Quantum Drude oscillator: polarisabilities and dispersion coefficients

Statement

A quantum Drude oscillator is a particle of mass m and charge −q, bound harmonically with angular frequency ω to a fixed centre of charge +q. In its ground state it has the static dipole and quadrupole polarisabilities

α₁ = q²/(mω²),  α₂ = [3ħ/(4mω)] α₁.  (1)

The interaction energy of two identical oscillators a distance R apart, expanded in powers of 1/R, begins

E(R) = −C₆/R⁶ − C₈/R⁸ + …,  (2)

with the dispersion coefficients

C₆ = (3/4) ħω α₁²,  C₈ = 5 [ħ/(mω)] C₆.  (3)

Conversely, any three positive values of α₁, C₆ and C₈ determine one oscillator with q > 0:

ω = 4C₆/(3ħα₁²),  m = 5ħC₆/(ωC₈),  q = ω√(mα₁).  (4)

Premises and conventions

(a) Charges are measured in units with 4πε₀ = 1, so that two charges q₁ and q₂ at distance d have the energy q₁q₂/d.

(b) The particle is nonrelativistic. Its displacement from the centre is r = (x, y, z), and the spring is its whole interaction with that centre:

H = −(ħ²/2m)∇² + mω²r²/2.  (5)

(c) Multipoles are defined through the solid harmonics Sₗ(r) = |r|ˡ Pₗ(cos θ), where Pₗ is a Legendre polynomial and θ is the angle from the z axis. Each Sₗ is a homogeneous polynomial of degree l and is harmonic, meaning that ∇²Sₗ = 0. The first four are

S₀ = 1,  S₁ = z,  S₂ = z² − (x² + y²)/2,  S₃ = z³ − (3/2) z (x² + y²).

An external electrostatic potential f Sₗ(r) with l ≥ 1 vanishes at the centre and adds the energy −q f Sₗ(r) to H. The polarisability αₗ is defined by writing the ground-state energy shift of second order in f as −αₗf²/2. This fixes the normalisation of α₂.

(d) In a pair, the centres are fixed and the two particles are distinguishable, so there is no exchange. The charges of one oscillator act on those of the other through the instantaneous Coulomb law. This interaction is replaced by its series in 1/R and treated term by term in Rayleigh–Schrödinger perturbation theory. The coefficients in (2) are those of the resulting series.

Proof

Step 1. Ground-state averages

The ground state of (5) is nondegenerate, has the energy E₀ = 3ħω/2, and is

ψ₀ ∝ exp[−r²/(4σ²)],  σ² = ħ/(2mω).  (6)

The density ψ₀² is a product of three Gaussians of variance σ². In ground-state averages, written ⟨…⟩, the coordinates x, y and z are therefore independent, and their odd powers average to zero. Integration by parts gives ⟨xⁿ⁺²⟩ = (n + 1)σ²⟨xⁿ⟩, so that ⟨x²⟩ = σ² and ⟨x⁴⟩ = 3σ⁴. It follows that ⟨(x² + y²)²⟩ = (3 + 2 + 3)σ⁴ = 8σ⁴, and

⟨S₁²⟩ = σ²,
⟨S₂²⟩ = ⟨z⁴⟩ − ⟨z²⟩⟨x² + y²⟩ + ⟨(x² + y²)²⟩/4 = (3 − 2 + 2)σ⁴ = 3σ⁴.  (7)

Step 2. Harmonic polynomials generate eigenstates

Let P(r) be a polynomial. The product rule gives

∇²(Pψ₀) = ψ₀∇²P + 2∇P·∇ψ₀ + P∇²ψ₀,

and (6) gives ∇ψ₀ = −(mω/ħ) r ψ₀. The term P∇²ψ₀ combines with the potential energy to give E₀Pψ₀, which leaves

(H − E₀)(Pψ₀) = [−(ħ²/2m)∇²P + ħω r·∇P] ψ₀.  (8)

If P is harmonic, the first term in the bracket vanishes. If P is also homogeneous of degree l, Euler's theorem gives r·∇P = lP. For such a polynomial, Pψ₀ is an eigenstate of H with the excitation energy lħω.

Step 3. Polarisabilities

A perturbation W shifts a nondegenerate ground state in second order by

ΔE = −Σₙ |⟨n|W|0⟩|²/(Eₙ − E₀),  (9)

where n runs over an orthonormal basis of excited eigenstates. Take W = −q f Sₗ. By Step 2, Wψ₀ is an eigenstate with the excitation energy lħω. It is orthogonal to ψ₀, so the first-order shift vanishes. After normalisation it can be chosen as one of the basis states. Its squared matrix element is then ⟨W²⟩, and every other matrix element in (9) is zero. Hence ΔE = −q²f²⟨Sₗ²⟩/(lħω), and by premise (c)

αₗ = 2q²⟨Sₗ²⟩/(lħω).

With the averages (7),

α₁ = 2q²σ²/(ħω),  α₂ = 3q²σ⁴/(ħω) = (3/2)σ²α₁.  (10)

Inserting σ² = ħ/(2mω) proves (1).

Step 4. The interaction of two oscillators

Put centre A at the origin and centre B at Re, where e is the unit vector along z. The particles are displaced from their centres by r and r′ = (x′, y′, z′). The four pairs of charges give

V = q² [1/R − 1/|Re − r| − 1/|Re + r′| + 1/|Re − (r − r′)|].  (11)

The generating function of the Legendre polynomials reads 1/|Re − s| = Σₗ Sₗ(s)/Rˡ⁺¹ for a vector s with |s| < R. It supplies the series required by premise (d). The four terms with l = 0 cancel, and the coefficient of q²/Rˡ⁺¹ for l ≥ 1 is

Sₗ(r − r′) − Sₗ(r) − Sₗ(−r′).

Let Uⱼₖ be the part of Sₗ(r − r′) that has degree j in r and degree k in r′, with j + k = l. The two subtracted terms remove the parts with k = 0 and with j = 0. Thus

V = q² Σⱼₖ Uⱼₖ/Rʲ⁺ᵏ⁺¹,  j ≥ 1, k ≥ 1.  (12)

For l = 2 the remaining part is the cross term of S₂(r − r′). For l = 3 the remaining parts are linear in r′ or in r, and follow from the first-order Taylor term with ∇S₃ = (−3xz, −3yz, 3S₂):

U₁₁ = xx′ + yy′ − 2zz′,
U₂₁ = −r′·∇S₃(r) = 3[z(xx′ + yy′) − z′S₂(r)],
U₁₂ = r·∇′S₃(r′) = −3[z′(xx′ + yy′) − zS₂(r′)].  (13)

Here ∇′ acts on r′. The first line is the dipole–dipole coupling, and the other two are the dipole–quadrupole couplings.

Step 5. The second-order energy of the pair

The polynomial Sₗ(r − r′) is harmonic in r and in r′ separately. Either Laplacian sends parts of different degrees (j, k) into parts of different degrees, which cannot cancel one another. Each Uⱼₖ is therefore itself harmonic in both variables.

Let Ψ₀ = ψ₀(r)ψ₀(r′) be the unperturbed ground state. By Step 2, UⱼₖΨ₀ is an eigenstate of the Hamiltonian of A with the excitation energy jħω, and of the Hamiltonian of B with the excitation energy kħω. Two such states with different (j, k) differ in an eigenvalue of a Hermitian operator. They are thus orthogonal to each other, and for the same reason to Ψ₀.

The first-order energy consequently vanishes, and in (9) each pair (j, k) contributes a single term:

ΔE = −Σⱼₖ q⁴⟨Uⱼₖ²⟩/[(j + k) ħω R²ʲ⁺²ᵏ⁺²].  (14)

In particular, the products of U₁₁ with U₃₁, U₂₂ and U₁₃, which would carry the power R⁻⁸, drop out by orthogonality. The third and higher orders contain at least three factors of V, each beginning with R⁻³, so they begin at R⁻⁹ or beyond. The R⁻⁶ term of the energy is therefore the (1, 1) term of (14), and the R⁻⁸ term is the sum of the (2, 1) and (1, 2) terms. This establishes the form (2).

Step 6. The coefficients

Square the polynomials (13) and average over the six independent coordinates. In U₁₁² and U₂₁², each cross term contains an odd power of a component of r′ and vanishes. With (7),

⟨U₁₁²⟩ = (1 + 1 + 4)σ⁴ = 6σ⁴,
⟨U₂₁²⟩ = 9[σ⁶ + σ⁶ + σ²⟨S₂²⟩] = 45σ⁶.

Interchanging r and r′ turns U₂₁ into −U₁₂, so ⟨U₁₂²⟩ = 45σ⁶ as well. The excitation energies are 2ħω for the (1, 1) term and 3ħω for the other two. Hence

C₆ = 6q⁴σ⁴/(2ħω) = 3q⁴σ⁴/(ħω),
C₈ = 2 × 45q⁴σ⁶/(3ħω) = 30q⁴σ⁶/(ħω) = 10σ²C₆.  (15)

By (10), q²σ² = ħωα₁/2, which turns the first line into C₆ = (3/4)ħωα₁². By (6), 10σ² = 5ħ/(mω), which turns the second into C₈ = 5[ħ/(mω)]C₆. This proves (3).

Step 7. Inversion

The first relation of (3) is linear in ω and contains neither m nor q once α₁ is given, so it fixes ω. The second relation then fixes m. Finally, the first relation of (1) gives q² = mω²α₁, whose positive root is q. These are the three formulas (4). Each has one positive solution for positive α₁, C₆ and C₈, which completes the proof.

Consequences

The pair α₁, C₆ fixes ω and the ratio q²/m = ω²α₁, but leaves the mass free. Multiplying both m and q² by a positive factor keeps α₁ and C₆ unchanged and divides α₂ and C₈ by that factor. A third datum is therefore needed to determine the oscillator.

The four response quantities depend on three parameters and obey one constraint. Equation (15) gives σ² = C₈/(10C₆), and (10) then gives

α₂ = (3/20) α₁C₈/C₆.  (16)

By (15), the ratio of the R⁻⁸ term to the R⁻⁶ term in (2) is 10σ²/R².

Numerical illustration

Use atomic units, in which ħ, the electron mass mₑ, the elementary charge and 4πε₀ equal 1. Lengths are in bohr, a₀, and energies in hartree, Eₕ. Take a model lithium atom defined by the given inputs α₁ = 164 a₀³ and C₆ = 1393 Eₕa₀⁶. For the third datum, assume the round value C₈ = 80000 Eₕa₀⁸. The results below are those of this model.

The two given inputs fix

ω = 0.0691 a.u., that is ħω = 1.88 eV,
q²/m = 0.782 a.u.

With the assumed C₈, equations (4), (6) and (16) give

m = 1.26 mₑ,
q = 0.993 elementary charges,
σ = 2.40 a₀,
α₂ = 1410 a₀⁵.

For two such oscillators at R = 20 a₀, the terms of (2) are C₆/R⁶ = 0.592 meV and C₈/R⁸ = 0.0850 meV. The second is 10σ²/R² = 0.144 times the first, and together they lower the energy of the pair by 0.677 meV.

The two terms cross at R = √10 σ = 7.58 a₀, and only well beyond this distance is C₈/R⁸ a small correction to C₆/R⁶. The figure shows both terms and their sum against R on logarithmic axes, for the model lithium atom with C₆ = 1393 Eₕa₀⁶ and the assumed C₈ = 80000 Eₕa₀⁸. The higher terms of the series (2) are not included.

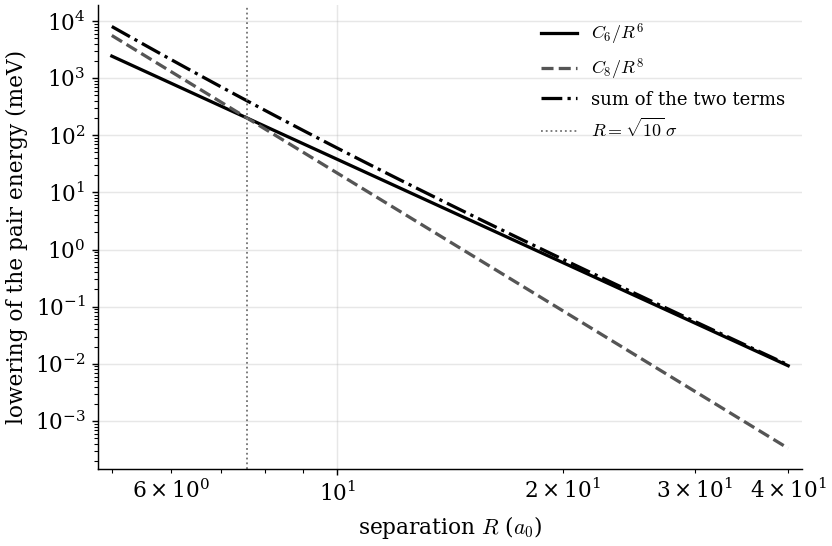

